# Ion deflection above charged resist stripes: the unperturbed-path assumption

An ion that falls onto alternately charged stripes is turned sideways by their fringe field. The first-order formula for its arrival angle follows from summing the sideways force along a vertical line traversed at constant speed. This page drops that assumption, derives the term of next order in the ratio of the stripe potential energy to the beam energy, and evaluates it for 1 keV B$^+$.

## Model and conventions

- The resist pattern is modelled as flat stripes in the plane $z=0$, infinitely long in $y$ and each of width $p/2$. The surface potential is $+V_0$ for $0<x<p/2$ and $-V_0$ for $-p/2<x<0$, repeated with period $p$. It is constant in time and jumps at the stripe edges.
- The half-space $z>0$ is vacuum without space charge. The potential $\phi$ obeys Laplace's equation there and tends to zero as $z\to\infty$.
- The ion has mass $M$ and charge $q$, and moves nonrelativistically under the force $-q\nabla\phi$, with no image force and no magnetic field. It starts far above the surface with kinetic energy $E=Mv_0^2/2$, moving along $-z$.
- The angle $\theta$ lies between the velocity and the $-z$ direction and is positive towards $+x$. Its value at the surface is the arrival angle $\theta_s$.
- In formulas for $\theta_s$, the coordinate $x$ is the landing position, measured from a stripe edge. The ion does not land on an edge.

We use the scaled quantities

$$X=\frac{2\pi x}{p},\qquad Z=\frac{2\pi z}{p},\qquad u=\frac{\phi}{V_0},\qquad \varepsilon=\frac{qV_0}{E},$$

with $-\pi<X<\pi$ covering one period. Subscripts $X$ and $Z$ denote partial derivatives. The result under examination is

$$\theta^{(1)}=-\frac{qV_0}{\pi E}\,\ln\left|\cot\frac{\pi x}{p}\right| ,\tag{1}$$

and the assumption behind it is that, for $|\varepsilon|\ll1$, the force may be evaluated on the path the ion would follow with no field.

## The field above the stripes

The square wave at the surface has the Fourier series $(4/\pi)\sum \sin(nX)/n$ over odd positive $n$. Laplace's equation makes each harmonic decay as $e^{-nZ}$, so

$$u=\frac4\pi\sum_{n\ \mathrm{odd}}\frac{\sin nX}{n}\,e^{-nZ}=\frac2\pi\arctan\frac{\sin X}{\sinh Z}.$$

We also need the matching cosine series,

$$w=\frac4\pi\sum_{n\ \mathrm{odd}}\frac{\cos nX}{n}\,e^{-nZ}=\frac2\pi\,\mathrm{artanh}\,\frac{\cos X}{\cosh Z}.$$

The closed forms are the imaginary and real parts of $w+iu=(4/\pi)\,\mathrm{artanh}\,e^{iX-Z}$. This is an analytic function of $X+iZ$, so the Cauchy–Riemann relations hold:

$$w_X=u_Z,\qquad w_Z=-u_X .\tag{2}$$

With $D=\sin^2X+\sinh^2Z$, differentiation gives

$$u_X=\frac{2\cos X\sinh Z}{\pi D},\qquad u_Z=-\frac{2\sin X\cosh Z}{\pi D},\qquad u_X^2+u_Z^2=\frac{4}{\pi^2D}.\tag{3}$$

The function $w$ vanishes far above the surface. At the surface it takes the value

$$w_s(X)=\frac2\pi\ln\left|\cot\frac X2\right|,\qquad \frac{dw_s}{dX}=-\frac{2}{\pi\sin X}.\tag{4}$$

## Where the assumption enters

The sideways momentum gained by the ion is $-q\int(\partial\phi/\partial x)\,dt$. On the unperturbed path $x$ is fixed and $dt=|dz|/v_0$. Dividing the momentum by $Mv_0$ and using (2),

$$\theta^{(1)}=-\frac{\varepsilon}{2}\int_0^\infty u_X\,dZ=-\frac{\varepsilon}{2}\,w_s(X),$$

which is (1). For $qV_0>0$ the ion is pushed from the positive stripe towards the nearest negative one.

The assumption has been used in three ways.

1. **Constant speed.** The speed was set to $v_0$ both in the transit time and in the conversion from momentum to angle, although the kinetic energy is $E-q\phi$.
2. **Vertical path.** The field was sampled at fixed $x$. The vertical field component, which turns an ion that is already tilted, was left out.
3. **One position for each ion.** The point where the ion enters the field and the point where it lands were given the same $x$.

## The turning angle on the true path

Since $\tan\theta=-\dot x/\dot z$, the angle changes at the rate

$$\dot\theta=\frac{\dot x\,\ddot z-\dot z\,\ddot x}{\dot x^2+\dot z^2}.$$

Newton's law gives the accelerations, and energy conservation gives $M(\dot x^2+\dot z^2)=2E(1-\varepsilon u)$. Along the path, therefore,

$$d\theta=-\frac{\varepsilon}{2}\,\frac{u_Z\,dX-u_X\,dZ}{1-\varepsilon u}.$$

By (2) the numerator is the total differential $dw$. The motion of a descending ion is thus described by

$$d\theta=-\frac{\varepsilon}{2}\,\frac{dw}{1-\varepsilon u},\qquad \frac{dX}{dZ}=-\tan\theta .\tag{5}$$

No expansion in $\varepsilon$ has been made in (5). Because $|u|\le1$, its denominator stays positive for $|\varepsilon|<1$.

The single parameter in (5) is $\varepsilon$. The arrival angle, as a function of $x/p$, is therefore independent of the period and of the ion mass at every order in $\varepsilon$. This property of (1) survives when the assumption is dropped.

## The first correction

Expand $1/(1-\varepsilon u)$ in (5) and integrate along the true path, from far above down to the landing point:

$$\theta_s=-\frac{\varepsilon}{2}\int dw-\frac{\varepsilon^2}{2}\int u\,dw+O(\varepsilon^3).$$

The first integral depends on the end points alone and equals $w_s(X)$, however the path bends. It reproduces (1), with $x$ identified as the landing position. The two effects of bending listed under item 2 thus cancel at second order.

The second integral depends on the path. To leading order, (5) gives $\theta=-\varepsilon w/2$ at any height, so the path is displaced from the vertical line through the landing point by

$$\Delta X(Z)=\frac{\varepsilon}{2}\int_0^Z w(X,Z')\,dZ'+O(\varepsilon^2).\tag{6}$$

Since $w$ decays exponentially with height, this displacement is of order $\varepsilon$ at all heights. Replacing the path by the vertical line in the second integral therefore changes $\theta_s$ at order $\varepsilon^3$. On that line $dw=-u_X\,dZ$, with $Z$ running from infinity to zero, and

$$\theta_s=-\frac{\varepsilon}{2}\,w_s(X)-\frac{\varepsilon^2}{2}\,J(X)+O(\varepsilon^3),\qquad J(X)=\int_0^\infty u\,u_X\,dZ .\tag{7}$$

The correction $\theta^{(2)}=-\varepsilon^2J/2$ comes from the factor $1-\varepsilon u$, that is, from the change of kinetic energy listed under item 1.

### Evaluating the integral

Take $0<X<\pi$, the stripe at $+V_0$. Differentiate $J$, replace $u_{XX}$ by $-u_{ZZ}$, and integrate by parts:

$$\frac{dJ}{dX}=\int_0^\infty\left(u_X^2+u_Z^2\right)dZ+\left(u\,u_Z\right)_{Z=0}.$$

At the surface $u=1$ and $u_Z=-2/(\pi\sin X)$. By (3) the remaining integral is $4/\pi^2$ times

$$\int_0^\infty\frac{dZ}{D}=\int_0^1\frac{dt}{\sin^2X+t^2\cos^2X}=\frac{\pi/2-X}{\sin X\cos X},$$

where $t=\tanh Z$. Collecting the two terms and using (4),

$$\frac{dJ}{dX}=g(X)\,\frac{dw_s}{dX},\qquad g(X)=1-\frac{\pi-2X}{\pi\cos X}.\tag{8}$$

On the centre line of the stripe, $X=\pi/2$, the derivative $u_X$ vanishes at every height, so $J(\pi/2)=0$. Integrating (8) from there, with $\tau=\pi-2X$ as the variable, gives

$$J(X)=\frac2\pi\ln\cot\frac X2-\frac{2}{\pi^2}\int_0^{\pi-2X}\frac{\tau\,d\tau}{\sin\tau}.\tag{9}$$

The symmetries of $u$ give $J(\pi-X)=-J(X)$ and $J(-X)=-J(X)$. The second relation extends (9) to the stripe at $-V_0$.

### Two bounds

Write $\eta=\pi/2-X$, so that $g=1-(2/\pi)\,\eta/\sin\eta$. From the centre of the stripe to its edge, $\eta/\sin\eta$ rises from 1 to $\pi/2$. Hence $g$ falls from $1-2/\pi$ to zero.

Both $J$ and $w_s$ vanish at the centre. By (8), their ratio is then a mean of $g$ between the centre and $X$, taken with the positive weight $1/\sin X$. This bounds the relative correction:

$$\frac{\theta^{(2)}}{\theta^{(1)}}=\varepsilon\,\frac{J}{w_s},\qquad \left|\frac{\theta^{(2)}}{\theta^{(1)}}\right|\le\left(1-\frac2\pi\right)|\varepsilon| .\tag{10}$$

The bound is approached at the stripe centre. For $qV_0>0$ the ratio is positive above the positive stripe, where the ion is slowed and turns more. It is negative above the negative stripe, where the ion is accelerated and turns less.

Because $g$ is positive, $|J|$ grows steadily from the centre to the edge. To find its limit, integrate by parts in (9):

$$\int_0^{\pi-2X}\frac{\tau\,d\tau}{\sin\tau}=(\pi-2X)\ln\cot X-\int_0^{\pi-2X}\ln\tan\frac\tau2\,d\tau .$$

The last integral tends to zero as $X\to0$, since its integrand is odd about $\tau=\pi/2$. The two logarithms left in $J$ combine to $(2/\pi)\ln[\cot(X/2)/\cot X]$, which tends to $(2/\pi)\ln2$. Therefore

$$\left|\theta^{(2)}\right|\le\frac{\ln2}{\pi}\,\varepsilon^2 .\tag{11}$$

The second-order term stays bounded at an edge, although the first-order term grows logarithmically there.

## Entry position and landing position

Item 3 matters when an ion is labelled by its entry position $X_0$, far above the surface. Letting $Z\to\infty$ in (6) and integrating the series for $w$ term by term gives, to first order,

$$X_0-X=\frac{2\varepsilon}{\pi}\sum_{n\ \mathrm{odd}}\frac{\cos nX}{n^2}=\frac{\varepsilon}{2}\left(\frac\pi2-|X|\right).\tag{12}$$

The sum is the Fourier series of a triangular wave. The sideways shift vanishes at the stripe centres and approaches its largest magnitude, $|\varepsilon|p/8$ in ordinary units, at the edges.

Substitute (12) into (7) and expand $w_s$ about $X_0$ with (4):

$$\theta_s=-\frac{\varepsilon}{2}\,w_s(X_0)-\frac{\varepsilon^2}{2}\left[J(X_0)+K(X_0)\right]+O(\varepsilon^3),\qquad K(X_0)=\frac{\pi/2-|X_0|}{\pi\sin X_0}.\tag{13}$$

The extra term $\theta_K=-\varepsilon^2K/2$ grows as the inverse of the distance from an edge. The expansion that produces it requires this distance to be much larger than the shift (12).

The shift also redistributes the ions. For a uniform incoming beam, the number landing per unit area relative to the incoming number is

$$\frac{dX_0}{dX}=1-\frac{\varepsilon}{2}\,\mathrm{sgn}\,X+O(\varepsilon^2).\tag{14}$$

At this order the dose is uniform across each stripe, and for $qV_0>0$ it is lower on the positive one.

## Size of the correction for B$^+$

Take $q=+e$, $E$ = 1 keV, $V_0$ = 5 V and $p$ = 1000 nm. Then $\varepsilon$ = 0.00500, and the angular scale $\varepsilon/\pi$ of (1) is 1.59 mrad.

The table lists positions on the positive stripe, between its edge and its centre at 250 nm. The second to fourth columns take $x$ as the landing position and use (1), (7) and (9). The last two give the extra term of (13), which is added when $x$ is read as the entry position.

| $x$ (nm) | $\theta^{(1)}$ (mrad) | $\theta^{(2)}$ (µrad) | $\theta^{(2)}/\theta^{(1)}$ (%) | $\theta_K$ (µrad) | $\theta_K/\theta^{(1)}$ (%) |
|---|---|---|---|---|---|
| 10 | −5.51 | −5.21 | 0.0945 | −95.6 | 1.74 |
| 50 | −2.93 | −4.09 | 0.139 | −16.2 | 0.552 |
| 125 | −1.40 | −2.37 | 0.169 | −4.42 | 0.315 |
| 200 | −0.508 | −0.915 | 0.180 | −1.31 | 0.259 |

At the mirror positions $-x$ on the negative stripe, $\theta^{(1)}$ is the same, while $\theta^{(2)}$ and $\theta_K$ change sign.

For a given landing position, (10) limits the second-order term to **0.182 % of the first-order deflection**, and (11) limits it to **5.52 µrad**. The relative bound scales as $1/E$. At the same stripe potential it reaches 1 % when the energy is lowered to 182 eV.

The sideways shift is at most 0.625 nm, less than a tenth of the smallest distance in the table, so (13) applies to each row. In each row $|\theta_K|$ exceeds $|\theta^{(2)}|$: reading $x$ as the entry position changes the angle by more than the change of speed does. By (14), the dose is 0.250 % below the incoming value on the positive stripes and the same amount above it on the negative ones.

Both corrections lie far below the first-order deflection, but towards the edge $|\theta^{(2)}|$ levels off under the bound (11), while the larger $|\theta_K|$ keeps growing. The curves show the magnitudes of the three terms on a logarithmic scale against $x$ on the positive stripe, for $E$ = 1 keV, $V_0$ = 5 V and $p$ = 1000 nm. All three fall towards zero at the stripe centre, $x$ = 250 nm.

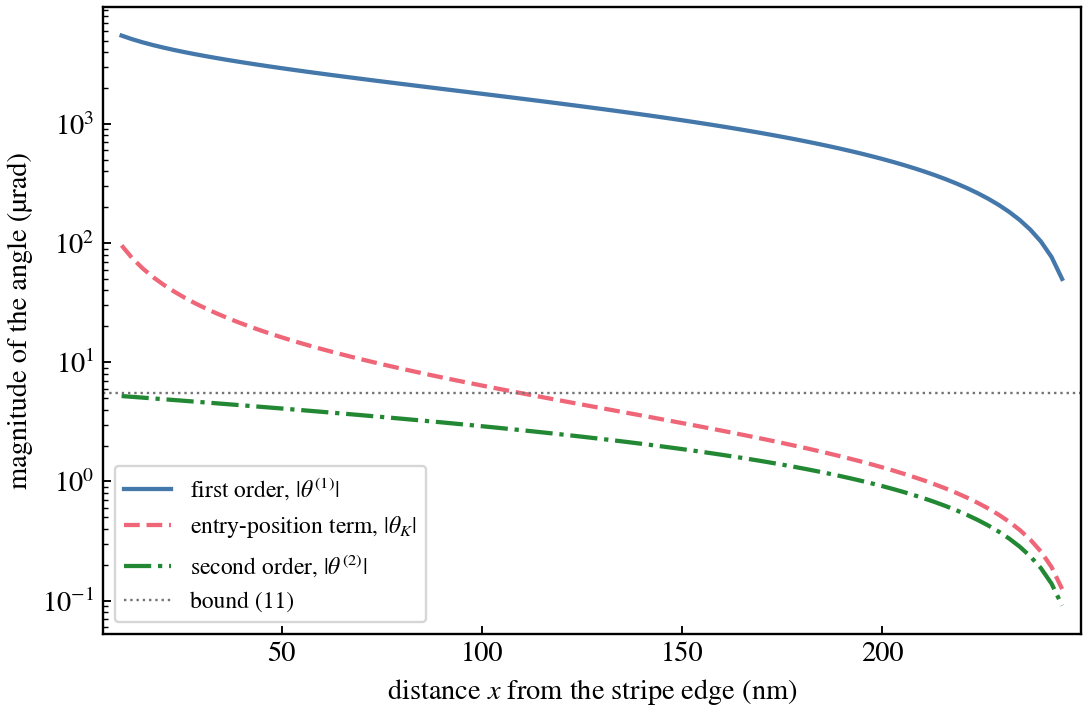

## Range of validity

Equations (5) hold for a nonrelativistic, descending ion above flat, infinitely long stripes of equal width, with fixed potentials, sharp edges, and no space charge, image force or magnetic field. The expansion (7) also requires $|\varepsilon|\ll1$ and a landing point off the edges at which $|\theta^{(1)}|\ll1$. The entry-position form (13) further requires the distance from the nearest edge to be much larger than $|\varepsilon|p/8$.